Dear colleague,

Electrons that tunnel from a transistor channel into oxide traps of uniform density shift the threshold voltage by an amount that is linear in the logarithm of the stress time, under the premises stated below. These include a constant channel electron density, a flat tunnelling barrier and the same final trap occupancy at every depth. The law then holds once the stress time far exceeds the time constant of the traps at the interface, and as long as the filled layer is thin compared with the oxide. I derive this for you in four steps: the shift caused by an arbitrary charge profile, the rate at which a trap at a given depth fills, the profile that results, and the integral over that profile. I then work out what the slope of your curves measures and how a field in the barrier changes it, and I finish with a model of 50 nm of SiO$_2$ on 4H-SiC.

\paragraph{Conventions and premises.}
The semiconductor occupies $x<0$, the oxide $0<x<t_{\rm ox}$, and the metal gate begins at $x=t_{\rm ox}$. The symbol $t$ without a subscript is the time since the start of the stress, and $q>0$ is the elementary charge. The transistor has an electron channel, and $\Delta V$ is its threshold gate voltage after the stress minus that before. By border traps I mean traps inside the oxide that exchange electrons with the channel. My premises are these.
\begin{enumerate}
\item[P1.] The structure is laterally uniform, its charges are described by continuous densities, and the oxide has a constant permittivity $\varepsilon_{\rm ox}$. The field vanishes deep in the semiconductor.
\item[P2.] The semiconductor and its interface states are in equilibrium, so that their total charge per area $Q_s$ is a function of the surface band bending $\psi_s$. Threshold is reached at a fixed value of $\psi_s$. Work functions, interface dipoles and fixed oxide charge do not change, and the border traps keep their charge while you read the threshold.
\item[P3.] The border traps are pointlike and independent, with uniform density $N_T$ and a common level $E_T$. Each is neutral when empty and carries $-q$ when filled. All are empty at $t=0$.
\item[P4.] The tunnelling barrier is flat: the oxide conduction band edge lies a constant height $\Phi$ above the energy of the channel electrons, which have an effective mass $m^*$ in the oxide. Neither the applied field nor that of the trapped charge is included in $\Phi$ or $E_T$, and the wave function is that for a barrier of unlimited thickness.
\item[P5.] The traps exchange electrons with the channel, and neither with the gate nor with each other. The capture rate is proportional to the probability density of the channel electrons at the trap, with one coefficient for all traps.
\item[P6.] The temperature $T$ is constant. During the stress so is the band bending, and with it the channel electron density and the Fermi level $E_F$ at the surface.
\end{enumerate}

\paragraph{The shift caused by a given charge profile.}
Let $\rho(x)$ be the charge density in the oxide and $\mathcal E(x)$ the field along $x$. Gauss's law, applied to a box that reaches from deep in the semiconductor to the depth $x$ in the oxide, gives by P1
\begin{equation}
\varepsilon_{\rm ox}\mathcal E(x)=Q_s+\int_0^x\rho(x')\,dx'.
\end{equation}
The voltage across the oxide is minus the integral of $\mathcal E$ from $0$ to $t_{\rm ox}$. In the double integral that arises, the charge at $x'$ contributes to the field at every $x$ between $x'$ and $t_{\rm ox}$. Exchanging the order of integration therefore gives it the weight $t_{\rm ox}-x'$. The gate voltage is the sum of the oxide voltage, the band bending and a constant $V_0$ that contains the work functions and dipoles:
\begin{equation}
V_G=V_0+\psi_s-\frac{Q_s(\psi_s)}{C_{\rm ox}}-\frac{1}{\varepsilon_{\rm ox}}\int_0^{t_{\rm ox}}\rho(x)(t_{\rm ox}-x)\,dx,
\end{equation}
where $C_{\rm ox}=\varepsilon_{\rm ox}/t_{\rm ox}$. Now write this equation at threshold, once before and once after the stress, and subtract. By P2 the first three terms cancel, and so does the fixed part of $\rho$. What remains is the trapped charge $-q\,n(x,t)$, where $n$ is the density of filled traps:
\begin{equation}\label{eq:shift}
\Delta V(t)=\frac{q}{\varepsilon_{\rm ox}}\int_0^{t_{\rm ox}}n(x,t)(t_{\rm ox}-x)\,dx.
\end{equation}
Trapped electrons thus raise the threshold. An electron at the interface has the full weight $t_{\rm ox}$, and one next to the gate has none. The subtraction goes through at any fixed $\psi_s$, so the constant band bending of P6 corresponds to a stress voltage that you raise by $\Delta V(t)$ as the traps fill.

\paragraph{The capture rate at a given depth.}
By P4 the envelope function $\chi$ of a channel electron obeys, inside the oxide,
\begin{equation}
-\frac{\hbar^2}{2m^*}\frac{d^2\chi}{dx^2}+\Phi\chi=0.
\end{equation}
The solution that stays bounded at large $x$ is $\chi\propto e^{-\kappa x}$ with $\kappa=\sqrt{2m^*\Phi}/\hbar$. The probability density falls as $e^{-2\kappa x}$, and by P5 so does the rate $r_c$ at which an empty trap captures an electron:
\begin{equation}\label{eq:lambda}
r_c(x)=r_0e^{-x/\lambda},\qquad \lambda=\frac{1}{2\kappa}=\frac{\hbar}{2\sqrt{2m^*\Phi}}.
\end{equation}
My $\lambda$ is therefore the decay length of the probability density, half that of the amplitude. The rate $r_0$ at the interface is constant in time by P6.

\paragraph{The profile of filled traps.}
Let $f(x,t)$ be the probability that a trap is filled and $r_e(x)$ the rate at which a filled trap returns its electron to the channel. For independent traps
\begin{equation}\label{eq:rate}
\frac{\partial f}{\partial t}=r_c(1-f)-r_ef.
\end{equation}
In equilibrium with the channel the right side vanishes, and $f$ takes the Fermi--Dirac value
\begin{equation}
f_\infty=\frac{1}{1+\exp[(E_T-E_F)/k_BT]},
\end{equation}
with any degeneracy factor absorbed into $E_T$. This condition of detailed balance gives $r_c+r_e=r_c/f_\infty$. Since $f_\infty$ is the same at every depth by P3 and P4, Eq.~\eqref{eq:rate} becomes
\begin{equation}
\frac{\partial f}{\partial t}=\frac{f_\infty-f}{\tau(x)},\qquad \tau(x)=\tau_0e^{x/\lambda},\qquad \tau_0=\frac{f_\infty}{r_0}.
\end{equation}
The solution that starts from empty traps is $f=f_\infty(1-e^{-t/\tau(x)})$. I write $N=N_Tf_\infty$ for the density of traps that end up filled, so that
\begin{equation}\label{eq:profile}
n=NF,\qquad F=1-\exp\!\left(-\frac{t}{\tau_0}e^{-x/\lambda}\right).
\end{equation}
Define the front $x_m$ as the depth at which the time constant equals the elapsed time, $\tau(x_m)=t$:
\begin{equation}\label{eq:front}
x_m(t)=\lambda L,\qquad L=\ln\frac{t}{\tau_0}.
\end{equation}
Then $F=1-\exp[-e^{-(x-x_m)/\lambda}]$, which depends on depth and time through $x-x_m$ alone. The profile therefore keeps its shape and moves into the oxide by $\lambda\ln10$ for each decade of time. Behind the front $F$ tends to one, ahead of it $F$ tends to zero, and at the front it equals $1-1/e$. Solving for the depth gives $x-x_m=-\lambda\ln[-\ln(1-F)]$, so $F$ falls from $9/10$ to $1/10$ over a distance of $3.08\,\lambda$, whatever the time.

\paragraph{The shift for a sharp front.}
As a first evaluation I replace $F$ by a step, with $n=N$ for $x<x_m$ and $n=0$ beyond. For $0\le x_m\le t_{\rm ox}$, Eq.~\eqref{eq:shift} gives
\begin{equation}\label{eq:sharp}
\Delta V_{\rm sh}=\frac{qN}{\varepsilon_{\rm ox}}\int_0^{x_m}(t_{\rm ox}-x)\,dx
=\frac{qN}{\varepsilon_{\rm ox}}\left(t_{\rm ox}x_m-\frac{x_m^2}{2}\right).
\end{equation}
You can read this as the shift from a charge $-qNx_m$ per area placed at its centroid $x_m/2$. Inserting Eq.~\eqref{eq:front} turns it into
\begin{equation}\label{eq:log}
\Delta V_{\rm sh}=A\ln\frac{t}{\tau_0}\left(1-\frac{x_m}{2t_{\rm ox}}\right),\qquad A=\frac{qN\lambda}{C_{\rm ox}}.
\end{equation}
For $x_m\ll t_{\rm ox}$ the bracket tends to one, and we have the logarithmic law $\Delta V_{\rm sh}\simeq A\ln(t/\tau_0)$. The shift falls short of this law by the fraction $x_m/2t_{\rm ox}$. Here the logarithm comes from the exponential rate together with the uniform density: the first makes the front advance by equal distances in equal intervals of $\ln t$, and the second makes equal distances hold equal charges.

\paragraph{The shift for the smooth profile.}
To find what the step leaves out, I now integrate the profile \eqref{eq:profile} itself. With $s=x/\lambda$, $D=t_{\rm ox}/\lambda$ and $u=t/\tau_0=e^L$,
\begin{equation}\label{eq:J}
\Delta V=\frac{qN\lambda^2}{\varepsilon_{\rm ox}}J,\qquad J=\int_0^D F(s)(D-s)\,ds,
\end{equation}
where $F(s)=1-\exp(-ue^{-s})$. Introduce the two functions
\begin{equation}
p(s)=-\frac{\partial F}{\partial s}=ue^{-s}\exp(-ue^{-s}),\qquad G(s)=Ds-\frac{s^2}{2}.
\end{equation}
Continued to the whole real axis, $F$ falls from one to zero, so $p$ is positive and has unit integral. Since $G'=D-s$ and $G(0)=0$, integration by parts gives
\begin{equation}
J=F(D)G(D)+\int_0^D pG\,ds.
\end{equation}
I extend the last integral to the whole axis and subtract the two tails thereby added. Using $F(D)=\int_D^\infty p\,ds$ and $G(D)-G(s)=(s-D)^2/2$, I obtain
\begin{equation}
J=\int_{-\infty}^{\infty}pG\,ds+R,
\end{equation}
\begin{equation}\label{eq:R}
R=\int_{-\infty}^0p\left(D|s|+\frac{s^2}{2}\right)ds+\int_D^\infty p\,\frac{(s-D)^2}{2}\,ds.
\end{equation}

The integral over the whole axis needs the first two moments of $p$. Substitute $y=ue^{-s}$, so that $s=L-\ln y$ and $p\,|ds|=e^{-y}dy$ with $0<y<\infty$. The integrals that appear are derivatives of the gamma function at one:
\begin{equation}
\int_0^\infty e^{-y}\ln y\,dy=-\gamma,\qquad \int_0^\infty e^{-y}\ln^2y\,dy=\gamma^2+\frac{\pi^2}{6},
\end{equation}
where $\gamma=0.5772$ is Euler's constant. The mean of $s$ is therefore $L+\gamma$, and the mean of $s^2$ is $(L+\gamma)^2+\pi^2/6$. Inserting these in $G$ and restoring the units gives the result
\begin{equation}\label{eq:full}
\Delta V=\frac{qN}{\varepsilon_{\rm ox}}\left(t_{\rm ox}\bar x-\frac{\bar x^2}{2}-\frac{\pi^2\lambda^2}{12}+\lambda^2R\right),\qquad \bar x=x_m+\gamma\lambda.
\end{equation}

It remains to bound $R$. Both integrands in Eq.~\eqref{eq:R} are non-negative. In the first, $y>u$ and $|s|=\ln(y/u)\le(y-u)/u$. In the second, $p\le ue^{-s}$. Put $w=y-u$ in the first and $w=s-D$ in the second, and use $\int_0^\infty w^ke^{-w}dw=k!$ in both. This gives
\begin{equation}\label{eq:bound}
0\le R\le e^{-u}\left(\frac Du+\frac1{u^2}\right)+ue^{-D}.
\end{equation}
Consider an oxide with $D\ge1$ and the window of times
\begin{equation}\label{eq:window}
t\ge D\tau_0,\qquad x_m\le\frac{t_{\rm ox}}{2}.
\end{equation}
There $D\le u\le e^{D/2}$, so the first term of the bound is at most $2e^{-D}$ and the second at most $e^{-D/2}$. Hence $R\le3e^{-D/2}$: the remainder is exponentially small in the ratio of the oxide thickness to the tunnelling length.

Apart from this remainder, Eq.~\eqref{eq:full} is the sharp-front formula with two changes. The front lies deeper by $\gamma\lambda$, which amounts to replacing $\tau_0$ by $\tau_0e^{-\gamma}$, and the width of the front subtracts a constant. Neither change alters the form of the dependence on $\ln t$.

The behaviour on either side of the window follows from Eq.~\eqref{eq:J}. For $u\to0$ we have $F\to ue^{-s}$ and $J/u\to D-1+e^{-D}$, so the shift starts from zero linearly in $t$. For $u\to\infty$ we have $F\to1$ throughout the oxide, and the shift of the model saturates at $qNt_{\rm ox}^2/2\varepsilon_{\rm ox}$.

\paragraph{What the slope measures.}
A bound on $R$ does not bound its derivative, so I differentiate Eq.~\eqref{eq:J} directly. Because $F$ depends on $s-L$, we have $\partial F/\partial L=p$. Extending the integral to the whole axis as before,
\begin{equation}
\frac{dJ}{dL}=\int_0^Dp\,(D-s)\,ds=D-L-\gamma+R_1.
\end{equation}
Here $R_1$ is the integral of $p\,(s-D)$ over $s>D$ minus that of $p\,(D+|s|)$ over $s<0$. The same two substitutions give $-e^{-u}(D+1/u)\le R_1\le ue^{-D}$, which is again exponentially small in $D$ within the window \eqref{eq:window}. Dropping $R$ and $R_1$ from here on, I find the shift per decade of time
\begin{equation}\label{eq:slope}
S=\frac{d\,\Delta V}{d\log_{10}t}=A\ln10\left(1-\frac{\bar x}{t_{\rm ox}}\right).
\end{equation}
For two readings at times $t_1$ and $t_2$, with $\bar x$ equal to $\bar x_1$ and $\bar x_2$, the constant in Eq.~\eqref{eq:full} cancels. Factoring the difference of squares leaves
\begin{equation}\label{eq:two}
\Delta V(t_2)-\Delta V(t_1)=A\ln\frac{t_2}{t_1}\left(1-\frac{\bar x_1+\bar x_2}{2t_{\rm ox}}\right).
\end{equation}

Three consequences bear on your analysis. First, for $\bar x\ll t_{\rm ox}$ the slope gives the product $N\lambda=C_{\rm ox}S/(q\ln10)$, so you need a separate value of $\lambda$ to turn it into a volume density. Second, time enters through $t/\tau_0$, so a change of $\tau_0$ at fixed $N$ and $\lambda$ slides the curve along the $\ln t$ axis without changing its shape. Third, $A$ is proportional to $t_{\rm ox}$ at fixed $N\lambda$, so the quantity to compare between oxides of different thickness is $C_{\rm ox}S$.

\paragraph{A field in the barrier.}
For this paragraph I replace P4 by a tilted barrier. A uniform field of magnitude $\mathcal E_0$, pointing from the gate to the channel, lowers the barrier to $\Phi(1-x/x_\Phi)$, where $x_\Phi=\Phi/q\mathcal E_0$. I still omit the field of the trapped charge from the barrier, and I take $f_\infty=1$ at all depths. For the rate I take the exponential factor of the WKB approximation, whose condition of a slowly varying decay constant reads $\lambda\ll x_\Phi(1-x/x_\Phi)^{3/2}$. Then
\begin{equation}
\ln\frac{\tau(x)}{\tau_0}=\frac1\lambda\int_0^x\sqrt{1-\frac{x'}{x_\Phi}}\,dx'
=\frac{2x_\Phi}{3\lambda}\left[1-\left(1-\frac{x}{x_\Phi}\right)^{3/2}\right].
\end{equation}
Setting $\tau(x_m)=t$ and solving for the front gives
\begin{equation}\label{eq:tilt}
x_m=x_\Phi\left[1-\left(1-\frac{3\lambda L}{2x_\Phi}\right)^{2/3}\right]=\lambda L+\frac{(\lambda L)^2}{4x_\Phi}+\dots
\end{equation}
Equation~\eqref{eq:sharp} made no use of how the front moves, so it still holds for a sharp front. With $dx_m/dL=\lambda/\sqrt{1-x_m/x_\Phi}$ it yields
\begin{equation}\label{eq:tiltslope}
\frac{d\,\Delta V_{\rm sh}}{dL}=A\,\frac{1-x_m/t_{\rm ox}}{\sqrt{1-x_m/x_\Phi}}.
\end{equation}
The logarithmic law thus keeps its coefficient $A$, provided that $x_m\ll x_\Phi$ as well as $x_m\ll t_{\rm ox}$. Expanding the shift itself to second order in $L$,
\begin{equation}
\Delta V_{\rm sh}=AL\left[1+\lambda L\left(\frac{1}{4x_\Phi}-\frac{1}{2t_{\rm ox}}\right)+\dots\right].
\end{equation}
The two corrections have opposite signs: deeper charge has less weight, but the front advances faster under a lower barrier. They cancel at this order when $q\mathcal E_0t_{\rm ox}=2\Phi$. At larger fields the curve of $\Delta V_{\rm sh}$ against $\ln t$ bends upward, and at smaller fields it initially bends downward.

\paragraph{Numerical illustration.}
Take a model of an oxide of thickness $t_{\rm ox}=50$ nm on 4H-SiC. I assume the parameters $\varepsilon_{\rm ox}=3.9\,\varepsilon_0$, $\Phi=2.7$ eV, $m^*=0.4\,m_e$, $\tau_0=1$ ns and $N=10^{18}\ \mathrm{cm^{-3}}$, with $f_\infty=1$. The numbers that follow belong to this model and are not measured properties of SiO$_2$ or SiC.

Equation~\eqref{eq:lambda} gives $\lambda=0.0939$ nm, so $D=532$, and for the flat barrier the front advances by $0.216$ nm per decade. The coefficient of the logarithm is $A=21.8$ mV, or $50.2$ mV per decade. The table lists the front \eqref{eq:front}, the pure logarithm $AL$, the sharp-front shift \eqref{eq:sharp}, the smooth-profile shift \eqref{eq:full} and the slope per decade \eqref{eq:slope}. All four times lie in the window \eqref{eq:window}, where the bound $3e^{-D/2}$ on $R$ is $7.3 \times 10^{-116}$.
\begin{center}
\begin{tabular}{cccccc}
$t$ (s) & $x_m$ (nm) & $AL$ (mV) & $\Delta V_{\rm sh}$ (mV) & $\Delta V$ (mV) & $S$ (mV)\\
\hline
0.001 & 1.30 & 301 & 297 & 309 & 48.8\\
0.1 & 1.73 & 401 & 394 & 406 & 48.4\\
10 & 2.16 & 502 & 491 & 503 & 47.9\\
1000 & 2.59 & 602 & 586 & 598 & 47.5
\end{tabular}
\end{center}
Over these six decades the shift grows by 289 mV, while the slope falls by 2.7\%. At the last time the front has crossed 5.2\% of the oxide, and the sharp-front shift lies 2.6\% below the pure logarithm. The smooth profile adds 12.2 mV at the first time and 11.9 mV at the last. If you extracted $N\lambda$ from the first and last readings with the bracket in Eq.~\eqref{eq:two} set to one, you would underestimate it by 4.0\%.

Now tilt the same barrier with a stress field of 2 MV/cm. Then $x_\Phi=13.5$ nm, and $q\mathcal E_0t_{\rm ox}=10$ eV exceeds $2\Phi$, so the curve bends upward. At 1000 s, Eq.~\eqref{eq:tilt} puts the front at 2.74 nm, where $\lambda$ is 0.98\% of the length $x_\Phi(1-x_m/x_\Phi)^{3/2}$ in the WKB condition. The sharp-front shift becomes 618 mV in place of 586 mV, and its slope \eqref{eq:tiltslope} becomes $1.06\,A$ in place of $0.948\,A$. With either barrier, the slope at this time lies within a tenth of the value $A\ln10=50.2$ mV per decade given by the logarithmic law.

The slope drifts away from $A\ln10$ in opposite directions for the two barriers, as you can see in the plot of the shift per decade against stress time for this model with $t_{\rm ox}=50$ nm and $\tau_0=1$ ns. With the flat barrier it falls to 47.5 mV at 1000 s, because deeper charge has less weight, and the sharp front and the smooth profile give nearly the same curve. With the barrier tilted by 2 MV/cm the faster advance of the front outweighs this loss, and the sharp-front slope rises to 53.1 mV.

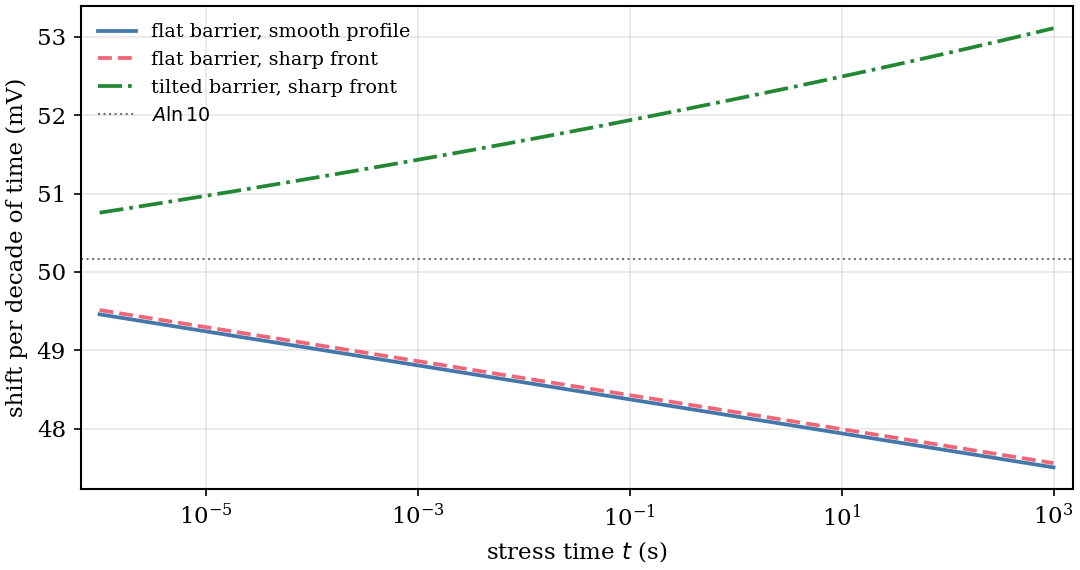

